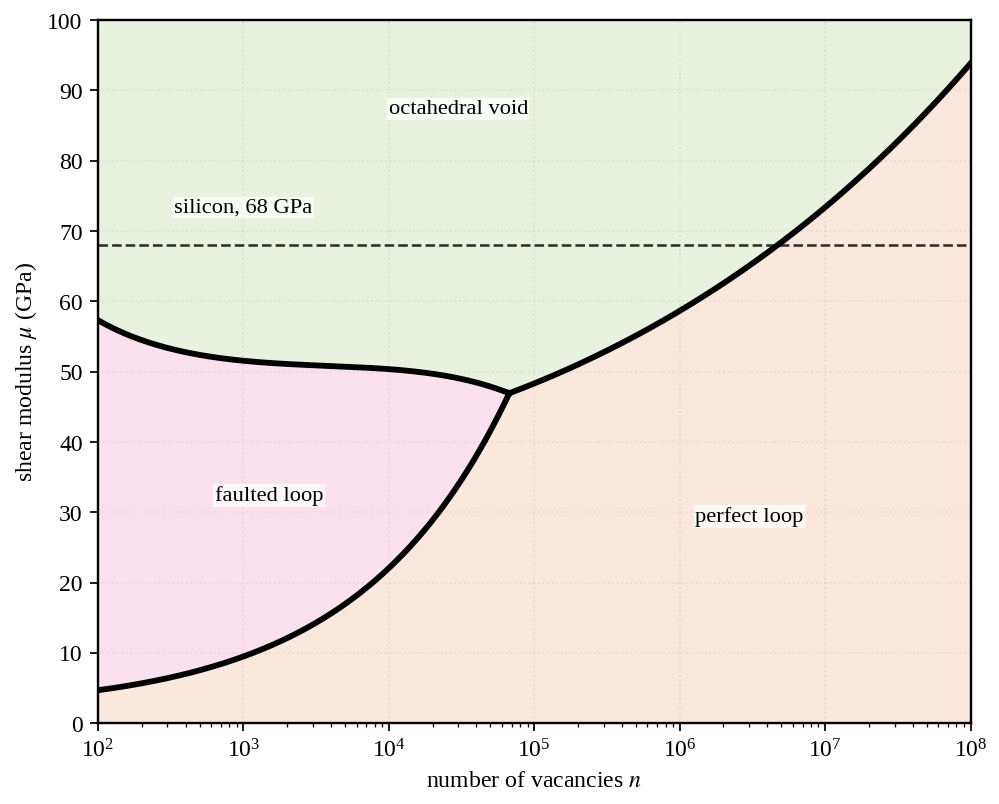

The map shows which arrangement of $n$ vacancies has the lowest energy in a static, isotropic elastic model with rough silicon parameters. Only the shear modulus $\mu$ is varied; away from the dashed line the crystal is hypothetical. On a black boundary, the two neighbouring arrangements have equal energy.

An octahedral void of $10^8$ vacancies costs 680 keV, all of it surface energy, whatever the value of $\mu$. The energy of a perfect loop of given size is proportional to $\mu$.

**By roughly how much is the perfect loop cheaper than this void in silicon?**

A. 190 keV  
B. 260 keV  
C. 320 keV  
D. 490 keV

**Answer: A**

Follow the boundary between green and orange to the right edge of the map and read its height, $\mu^*$. A crystal with that modulus would have a perfect loop costing exactly as much as the void, 680 keV. Now move straight down to the dashed line. The void's energy stays the same, while the loop's shrinks in proportion to $\mu$:

$$E_\text{loop} = 680\ \text{keV}\times\frac{68\ \text{GPa}}{\mu^*}\approx 490\ \text{keV}$$

The saving is therefore about 190 keV. The vertical distance to a boundary has become an energy difference, although no energy is plotted.

**Why the others fail**

- **B** divides the drop in modulus, $\mu^*-68$ GPa, by 68 GPa. The 680 keV belongs to the loop at $\mu^*$, so the fractional drop must be taken relative to $\mu^*$.
- **C** squares the ratio of moduli. Elastic energy is quadratic in displacement, but the loop's displacement is fixed by the crystal lattice. Only the stiffness changes, and it enters once.
- **D** is the energy of the loop itself. The question asks how far this lies below the void's energy.